APPENDIX: HOW THE SEPARATION OF AREA AND PERIMETER CURRENTS RESPONDS TO CHANGED CONDITIONS

1. Model and conventions

A circular, unguarded diode of the PtSi/n-Si kind has diameter d. Its current I consists of two parts. A current of uniform density Jₐ crosses the whole disc, and an additional edge current Jₑ per unit length crosses its perimeter. Both quantities are independent of d. Current is positive in the forward direction, and J denotes the total current divided by the disc area πd²/4.

Both parts are described by thermionic emission with the same Richardson constant Aᵣ and the same voltage V. The area has barrier energy Φₐ. The edge has the lower barrier energy Φₑ and an effective width w, which converts a current density into a current per length:

Jₐ = Aᵣ T² exp(−Φₐ/kT) [exp(qV/kT) − 1]   (1)

Jₑ = w Aᵣ T² exp(−Φₑ/kT) [exp(qV/kT) − 1]   (2)

Here q is the elementary charge, k is the Boltzmann constant and T is the temperature. Series resistance is set to zero, and the barriers and w do not depend on T or V.

The diameters run from 20 to 500 µm. The reference state has T = 300 K, V = 0.25 V and d = 100 µm. The assumed parameters are Φₐ = 0.85 eV, Φₑ = 0.65 eV, w = 10 nm and Aᵣ = 110 A/(cm² K²). The numerical results therefore belong to this model.

2. The result to be used

The disc contributes Jₐπd²/4 and the perimeter contributes Jₑπd. Division of their sum by πd²/4 gives

J = Jₐ + 4Jₑ/d.   (3)

A plot of J against 1/d is a straight line with intercept Jₐ and slope 4Jₑ. Two diodes of diameters d₁ and d₂ determine both:

Jₐ = (d₂J₂ − d₁J₁)/(d₂ − d₁),   Jₑ = d₁d₂(J₁ − J₂)/[4(d₂ − d₁)].   (4)

The two contributions are equal at the crossover diameter

dₓ = 4Jₑ/Jₐ = 4w exp[(Φₐ − Φₑ)/kT].   (5)

The edge carries more current than the area for d < dₓ, and less for d > dₓ. Its share of the total current is

f = (4Jₑ/d)/J = dₓ/(d + dₓ).   (6)

In the reference state Jₐ = 8.24 × 10⁻⁴ A/cm², Jₑ = 1.89 × 10⁻⁶ A/cm and dₓ = 91.6 µm. The edge share is 82.1 % at d = 20 µm, 47.8 % at 100 µm and 15.5 % at 500 µm.

3. The question

Starting from the reference diode, one condition is changed at a time:

(a) the diameter is halved;
(b) the disc is replaced by a square of equal area;
(c) the temperature is raised to 350 K;
(d) the forward voltage is raised to 0.35 V;
(e) the area barrier is raised by 50 meV while the edge barrier stays fixed;
(f) the silicide extends sideways beyond the drawn disc by an assumed s = 1 µm all round, while the drawn diameter is still used in the plot.

In which direction, and by how much, do the current density and the balance between area and edge change? In the answers, f without further mark is the edge share of the reference diode.

4. Answers

(a) Half the diameter

Reasoning. The area term in equation (3) does not depend on d, while the edge term doubles. J therefore rises, but by less than a factor of two. The line in the plot stays where it is, and the diode moves along it towards larger 1/d.

Calculation. With the shares 1 − f for the area and f for the edge,

J(d/2)/J(d) = (1 − f) + 2f = 1 + f.   (7)

The current density rises by a factor of 1.48. The total current falls, because the area is quartered: I(d/2)/I(d) = (1 + f)/4 = 0.370. This ratio lies between 1/4, the value for pure area current, and 1/2, the value for pure edge current. Halving the diameter of one diode thus measures f directly.

(b) A square of equal area

Reasoning. The area current is unchanged. Of all plane figures with a given area the circle has the shortest perimeter, so the square carries more edge current. Its corners are taken to add no current beyond their share of the perimeter.

Calculation. The side is a = √π d/2 and the perimeter is 4a = 2√π d, which exceeds πd by the factor 2/√π. Hence

J(square)/J(circle) = 1 + f(2/√π − 1) = 1.061.   (8)

If the square instead has side a = d, its ratio of perimeter to area is 4/d, equal to that of the circle. J then does not change at all, although the total current rises by the factor 4/π. Squares and circles can therefore share one plot, provided that the side of the square takes the place of the diameter.

(c) A higher temperature

Reasoning. Write each current as a constant times T²(1 − e⁻ˣ) exp[−(Φ − qV)/kT], with x = qV/kT. The last factor rises with T because qV is below both barriers. The factor T²(1 − e⁻ˣ) is proportional to (1 − e⁻ˣ)/x². It also rises with T, since (1 − e⁻ˣ)/x is the mean of e⁻ʸ for y between 0 and x, which grows as x falls. Both currents increase. The area current has the higher barrier and increases by the larger factor, so the crossover diameter and the edge share fall.

Calculation. Differentiation of equation (5) gives

d(ln dₓ)/dT = −(Φₐ − Φₑ)/kT²,   (9)

which is a decrease of 2.58 % per kelvin at 300 K. Applied linearly to the whole step, this rate would remove more than all of dₓ, so the finite form is needed:

dₓ(T₂)/dₓ(T₁) = exp{−[(Φₐ − Φₑ)/k](1/T₁ − 1/T₂)} = 0.331.   (10)

The crossover moves from 91.6 to 30.3 µm. The intercept of the plot grows by a factor of 37.5 and its slope by a factor of 12.4. For the reference diode these factors enter with weights 1 − f and f, so J grows by a factor of 25.5, while the edge share falls from 47.8 % to 23.3 %.

(d) A higher forward voltage

Reasoning. The voltage enters equations (1) and (2) through the same bracket. Intercept and slope are multiplied by one common factor, so their ratio cannot change. A larger current does not by itself make the diode more area-dominated or more edge-dominated.

Calculation. The common factor is

[exp(qV₂/kT) − 1]/[exp(qV₁/kT) − 1] = 47.9.   (11)

J grows by this factor at every diameter. The crossover remains at 91.6 µm and the edge share at 47.8 %. Within the premises of the model, a change of dₓ with voltage would contradict the common bracket. Such a change in data would mean that at least one premise, such as zero series resistance or voltage-independent barriers, is not met.

(e) A higher area barrier

Reasoning. The area current falls and the edge current stays. The total current falls, but by a smaller factor than the area current does. The crossover moves to larger diameters, so an improved area barrier makes the diode more edge-dominated.

Calculation. Let δ be the increase of Φₐ. The intercept is multiplied by exp(−δ/kT) = 0.145, and the slope is unchanged. Thus

J(after)/J(before) = f + (1 − f) exp(−δ/kT) = 0.554.   (12)

The crossover rises by the factor exp(δ/kT) to 634 µm. This lies above 500 µm, so every diode in the range is now edge-dominated.

The change also shows what a barrier taken from a single diode means. Define an apparent barrier Φ′ by inserting the total J in place of Jₐ in equation (1) and solving for the barrier. Equation (12) then gives

ΔΦ′ = −kT ln[f + (1 − f) exp(−δ/kT)].   (13)

The area barrier has risen by 50 meV, but the apparent barrier rises by 15.3 meV. For small δ the response is (1 − f)δ. For any δ it stays below kT ln(1/f) = 19.1 meV, because the bracket in equation (13) is larger than f. The intercept of the plot, in contrast, reports the full change δ.

(f) Sideways growth of the silicide

Reasoning. The true disc has diameter d + 2s and carries more current than the drawn disc would. Division by the drawn area assigns this excess to the diode, and the relative excess is largest for small discs. The plot becomes steeper and simulates additional edge current, even if Jₑ is zero.

Calculation. With the true diameter in the current and the drawn one in the area, the plotted density is

J′ = Jₐ + 4(Jₑ + sJₐ)/d + C/d²,   C = 4s(2Jₑ + sJₐ).   (14)

The initial slope corresponds to an edge current Jₑ + sJₐ. Since C is positive, the curve bends upwards as a function of 1/d. A straight line through the points for d₁ and d₂ has

slope = 4(Jₑ + sJₐ) + C(1/d₁ + 1/d₂),   intercept = Jₐ − C/(d₁d₂).   (15)

The line thus overestimates the edge current and underestimates the area current. For the smallest and largest diodes of the range, the edge current comes out 15.0 % too high and the area current 1.87 % too low. The apparent crossover is 107 µm instead of 91.6 µm. Plotting with the true diameter d + 2s in both the area and the abscissa restores equation (3).

5. Comparison of the responses

The entries give the factor by which J of the reference diode changes, followed by the edge share after the change. The share before it is 47.8 %.

(a) Half the diameter: factor 1.48; edge share 64.7 %.
(b) Square of equal area: factor 1.06; edge share 50.8 %.
(c) Higher temperature: factor 25.5; edge share 23.3 %.
(d) Higher forward voltage: factor 47.9; edge share 47.8 %.
(e) Higher area barrier: factor 0.554; edge share 86.4 %.
(f) Sideways growth, drawn diameter used: factor 1.03; apparent edge share from the two-point line 51.8 %.

Changes (a) and (b) alter the geometry and leave Jₐ and Jₑ untouched. Change (d) scales both equally. Changes (c) and (e) alter their ratio, in opposite directions. Change (f) alters the ratio inferred from the plot through an error in the diameter.

The figure below shows the edge share against the diameter for the reference state and for changes (c) and (e), with V = 0.25 V, Φₑ = 0.65 eV and w = 10 nm held fixed. The higher temperature lowers the share at every diameter and moves the crossover, where the curve meets the line of equal currents, towards smaller discs. With the higher area barrier the share stays above one half over the whole range.

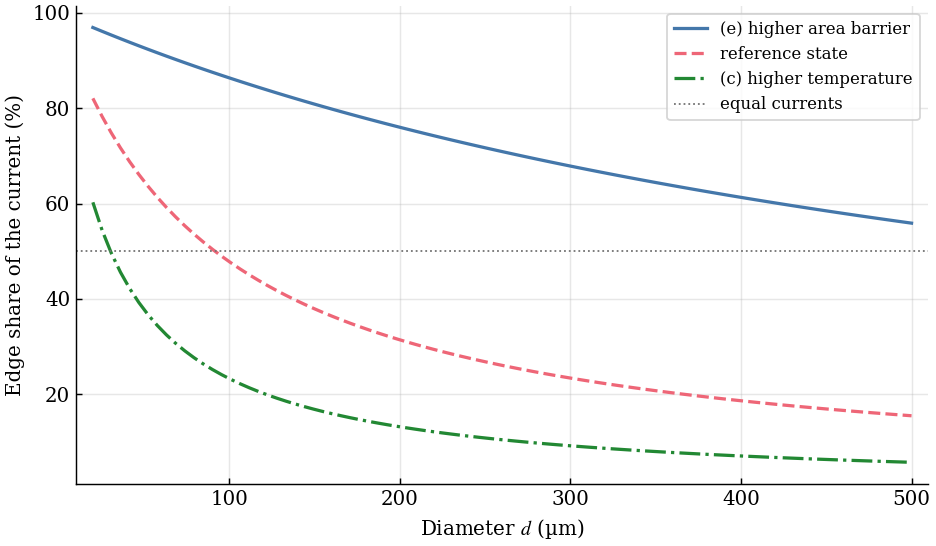

